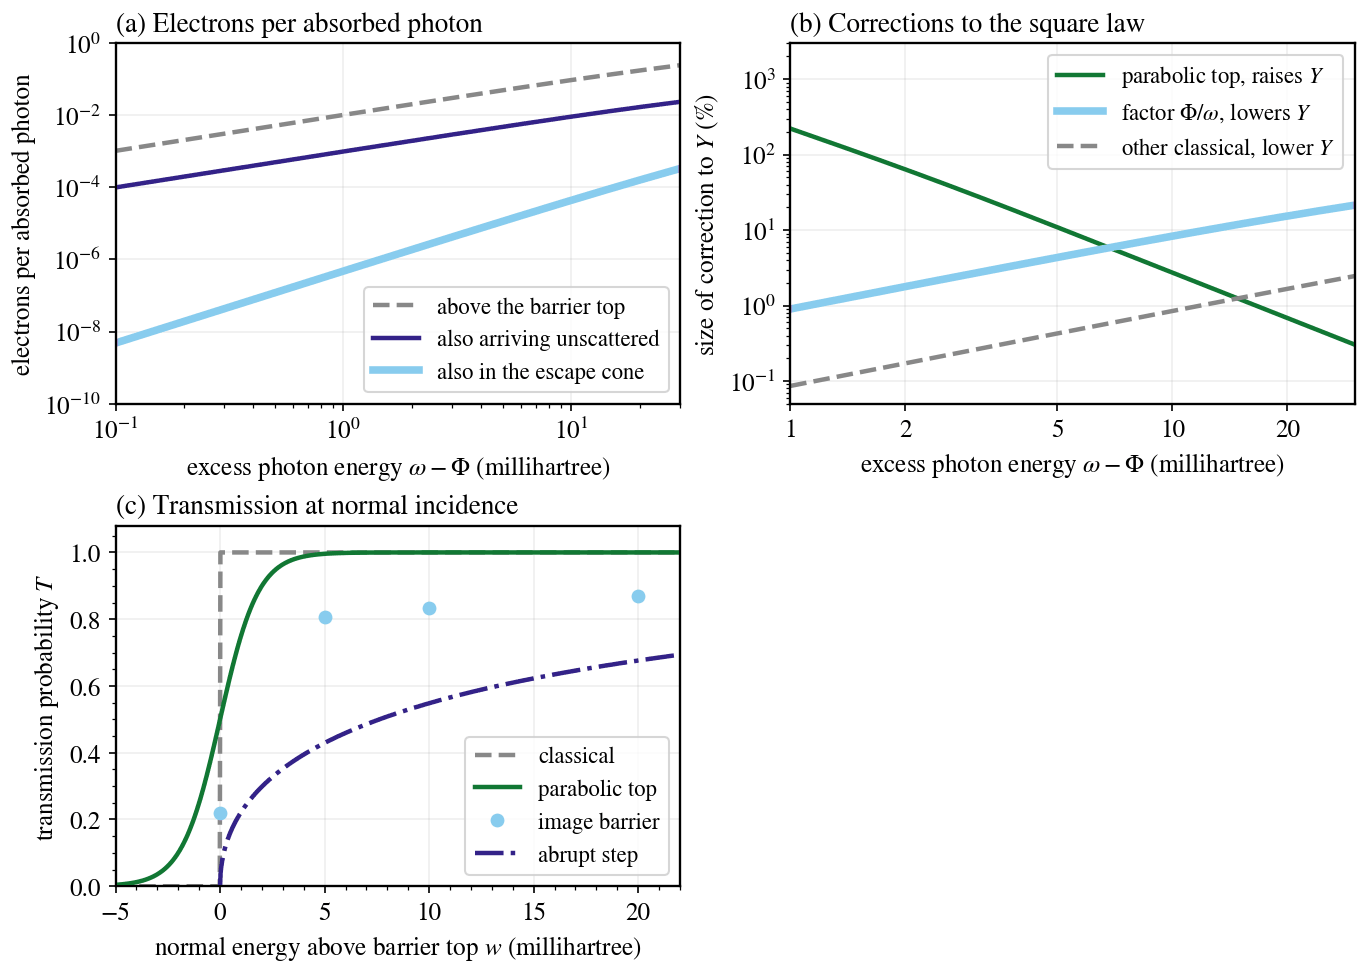

**The claim:** "Fowler's square law is a threshold law, so the closer the photon energy is to threshold, the better it holds."

**What limits it:** the green line in panel (b).

The system is a model free-electron metal emitting into silica, at zero temperature, with threshold $\Phi = 3.00$ eV (110 millihartree). The law says that the yield $Y$ per absorbed photon grows as $\Delta^2$, where $\Delta=\omega-\Phi$ is the excess photon energy. For a classical barrier the claim is right. The lowest curve in panel (a) climbs two decades per decade at its left end, and in panel (b) both classical corrections shrink towards threshold.

The green line runs the other way. A parabolic barrier top lets some electrons tunnel and reflects some that have enough energy. Well above threshold, the net effect is to add a fixed amount to a yield that otherwise scales as $\Delta^2$, so the relative correction grows as $1/\Delta^2$ on the way down. At 1 millihartree it exceeds 200%: the yield is more than three times what the law predicts.

This sets the scale:

- **Below about 5 millihartree**, rounding of the barrier top exceeds 10%.
- **Above about 12 millihartree**, the factor $\Phi/\omega$ takes away more than 10%. A more energetic photon can also excite deeper electrons, so a smaller share of the excitations lies near the upper energy edge.
- **The other classical corrections**, grey and dashed, stay below 3% over the whole panel.

The window in which both main corrections stay below 10% therefore spans little more than a factor of two in excess energy.

Now find the point inside that window where the green and light blue lines cross. The two corrections have opposite signs and equal size there, about 6%, so the yield nearly coincides with the law. The exponent does not. As $\Delta$ increases, the green enhancement fades and the blue reduction grows, and both make the yield rise more slowly than $\Delta^2$. With $h=0.06$ for the common height, the local exponent is

$$
\frac{d\ln Y}{d\ln\Delta}\approx 2-\frac{2h}{1+h}-h\approx 2-0.11-0.06=1.83 .
$$

The corrections cancel in the magnitude and add in the slope.

Panel (c) adds an effect that panel (b) leaves out. Carry the excess energy of the crossing over to the $w$ axis, where it is the largest normal energy above the barrier top that an electron can have. The green parabolic curve is practically at one there, but the light blue points on either side, calculated for the full image barrier, show nearly a fifth of the electrons reflected. That deficit is about three times the 6% at the crossing. A constant deficit would change only the prefactor. The points still rise with energy, however, and above the top this rise pushes the exponent up, against the two corrections just added. A measured exponent near two could therefore come from compensation.

The point at $w=0$ also shows that the green line in (b) should not be taken as the exact correction for the image barrier: its transmission there is less than half the parabola's. But it is not zero, so emission does not vanish at the classical threshold, as the square law requires.

Size alone does not decide what matters for the law. In panel (a), the step from the dashed curve to the dark blue one costs a factor of ten, through scattering and through electrons that start away from the oxide. With the energy-independent mean free path used here, that factor is the same at every excess energy and leaves the exponent untouched.

Temperature does matter. The parabolic top has an energy width of 0.91 millihartree, and $k_BT$ at 300 K is 0.95 millihartree. A thermally smeared Fermi edge adds a term of the same form, $\tfrac{\pi^2}{6}(k_BT)^2$ beside $\tfrac12\Delta^2$. At room temperature, the right-hand part of the green line would roughly double, and the lower end of the useful window would move up.